## How many Karhunen–Loève modes do I need for gate-length variation across a 20 mm die?

I want to feed correlated gate-length variation into a statistical timing run as a few uncorrelated random variables. My model is one-dimensional: $x$ runs along a line across the die, from $-a$ to $a$, with $2a=$ 20 mm. The gate-length deviation $\delta L(x)$ has zero mean and covariance

$$\langle \delta L(x)\,\delta L(y)\rangle = s^2 e^{-c|x-y|}.$$

The model parameters are an assumed standard deviation $s=$ 0.8 nm and an assumed correlation length $1/c=$ 8 mm.

A chain of repeaters, spread evenly along the whole line, carries a signal across the die. Each repeater's delay shifts in proportion to its local $\delta L$. If all gates lengthen together, the chain delay grows by an assumed $K=$ 15 ps per nm.

1. What are the modes and their variances?
2. Taking modes in order of decreasing variance, how many must I keep to retain at least 85 % of the gate-length variance, averaged over the line?
3. What is the standard deviation of the chain delay, and how much of its variance does that truncation lose?

---

## Answer

**You need four modes. The chain delay has a standard deviation of 8.54 ps, and the truncation loses 0.011 % of the delay variance.**

### The equation for the modes

Expand $\delta L(x)=\sum_m \xi_m f_m(x)$ in orthonormal functions, $\int_{-a}^{a} f_m f_n\,dx=\delta_{mn}$. The coefficients $\xi_m=\int f_m\,\delta L\,dx$ are uncorrelated, with variances $\lambda_m$, if

$$\lambda f(x)=s^2\int_{-a}^{a}e^{-c|x-y|}f(y)\,dy .$$

Split the integral at $y=x$:

$$A(x)=\int_{-a}^{x}e^{-c(x-y)}f(y)\,dy,\qquad B(x)=\int_{x}^{a}e^{-c(y-x)}f(y)\,dy .$$

Then $\lambda f=s^2(A+B)$. Since $A'=f-cA$ and $B'=-f+cB$, two derivatives give

$$\lambda f'=cs^2(B-A),\qquad \lambda f''=c^2\lambda f-2cs^2 f .$$

If $\lambda$ were zero, the last equation would force $f=0$. So $\lambda\neq0$, and

$$f''=-w^2 f,\qquad \boxed{\lambda=\frac{2cs^2}{w^2+c^2}} .$$

The ends fix $w$. At $x=a$ we have $B=0$, and at $x=-a$ we have $A=0$, so

$$f'(a)=-c\,f(a),\qquad f'(-a)=c\,f(-a).$$

Put in $f=P\cos wx+Q\sin wx$, then add and subtract the two conditions:

$$P\,(w\sin wa-c\cos wa)=0,\qquad Q\,(w\cos wa+c\sin wa)=0 .$$

Both brackets cannot vanish together, since that would need $w^2=-c^2$. Each mode is therefore purely even or purely odd:

- **even**, $f\propto\cos wx$: $\;c=w\tan wa$
- **odd**, $f\propto\sin wx$: $\;w=-c\tan wa$

Two checks complete the derivation.

- *No modes are missing.* For $w^2=-k^2<0$ the conditions become $k\sinh ka=-c\cosh ka$ or $k\cosh ka=-c\sinh ka$. With $k>0$ the two sides have opposite signs. For $w=0$, a straight line $P+Qx$ needs $cP=0$ and $Q(1+ca)=0$, so it vanishes.
- *Every root gives a mode.* Let $g$ be the right-hand side of the integral equation for such an $f$. Both $g$ and $\lambda f$ satisfy $u''-c^2u=-2cs^2f$ with the same end conditions. Their difference satisfies $u''=c^2u$ with those conditions, and the previous check with $k=c$ makes it zero.

### Dimensionless form

Let $z=wa$ and $\beta=ca$. Here $\beta=$ 1.25. The roots obey

$$z\tan z=\beta\ \text{(even)},\qquad z=-\beta\tan z\ \text{(odd)} .$$

There is one root $z_m$ in each interval $(m-1)\pi/2<z<m\pi/2$, even for $m=1,3,\dots$ and odd for $m=2,4,\dots$. This follows because $z\tan z$ and $z+\beta\tan z$ both increase within the intervals where their roots lie.

By Mercer's theorem, which applies to this continuous covariance on a finite interval, $\sum_m\lambda_m=\int_{-a}^{a}s^2\,dx=2as^2$. Mode $m$ thus carries the share

$$p_m=\frac{\lambda_m}{2as^2}=\frac{\beta}{z_m^2+\beta^2}$$

of the line-averaged variance. It decreases with $m$, so the modes are already in the required order.

### Numbers for the die

With $w_m=z_m/a$ and $a=$ 10 mm:

| $m$ | parity | $z_m$ | $w_m$ (1/mm) | $\lambda_m$ (nm² mm) | $p_m$ (%) |
|---|---|---|---|---|---|
| 1 | even | 0.931 | 0.0931 | 6.59 | 51.5 |
| 2 | odd | 2.11 | 0.211 | 2.67 | 20.8 |
| 3 | even | 3.49 | 0.349 | 1.17 | 9.11 |
| 4 | odd | 4.96 | 0.496 | 0.612 | 4.78 |

The unit of $\lambda_m$ is length variance times distance, because the normalised $f_m$ has the unit mm$^{-1/2}$.

Three modes retain 81.4 % and four retain 86.2 %. The target of 85 % therefore needs **four modes**.

Adding the shares $p_m$ until they reach the target is repeated here for other correlation lengths, with the line held at 20 mm. At the assumed $1/c=$ 8 mm, the target lies between the curves for three and four modes. For longer correlation lengths each curve rises, so that three modes and then two are enough.

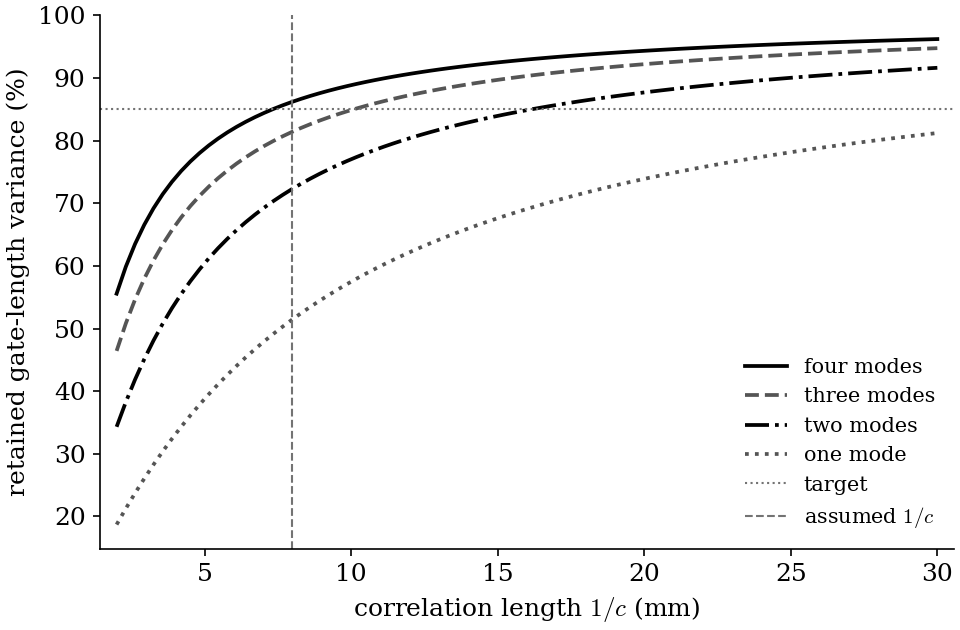

### The chain delay

Evenly spread repeaters, treated as a continuum, respond to the mean gate-length deviation:

$$\delta T=\frac{K}{2a}\int_{-a}^{a}\delta L(x)\,dx .$$

Its full variance follows directly from the covariance. Pairs of points at separation $d$ enter with weight $2(2a-d)$, so

$$\sigma_T^2=\frac{K^2s^2}{4a^2}\int_0^{2a}2(2a-d)\,e^{-cd}\,dd
=K^2s^2\,\frac{2\beta-1+e^{-2\beta}}{2\beta^2}.$$

The square root of the last fraction is 0.712, which gives

$$\sigma_T=Ks\sqrt{\frac{2\beta-1+e^{-2\beta}}{2\beta^2}},$$

or (15 ps/nm) × (0.8 nm) × 0.712 = **8.54 ps**.

Now the same quantity from the modes. Odd modes integrate to zero. For an even mode, $\tan z_m=\beta/z_m$ gives

$$\int_{-a}^{a}\cos^2 w_mx\,dx=a\left(1+\frac{\sin 2z_m}{2z_m}\right)=a(1+p_m),\qquad \sin^2 z_m=\beta p_m .$$

The mean of the normalised mode over the line is $\sin z_m/\big(z_m\sqrt{a(1+p_m)}\big)$. Squaring it and multiplying by $K^2\lambda_m=2aK^2s^2p_m$ gives the mode's contribution:

$$\sigma_{T,m}^2=K^2s^2\,\frac{2\beta p_m^2}{z_m^2(1+p_m)}\qquad(m\ \text{odd}).$$

Mode 1 contributes 72.7 ps² and mode 3 contributes 0.226 ps², out of a full variance of 72.9 ps². The four-mode model therefore loses 0.011 % of the delay variance, although it loses 13.8 % of the gate-length variance.

The formulas show why the two losses differ. Since $p_m<\beta/z_m^2$, the delay contribution of an even mode is below $2\beta^3K^2s^2/z_m^6$, whereas its share of the gate-length variance falls as $1/z_m^2$ at large $z_m$. Averaging along the chain suppresses the short-wavelength modes that the truncation drops.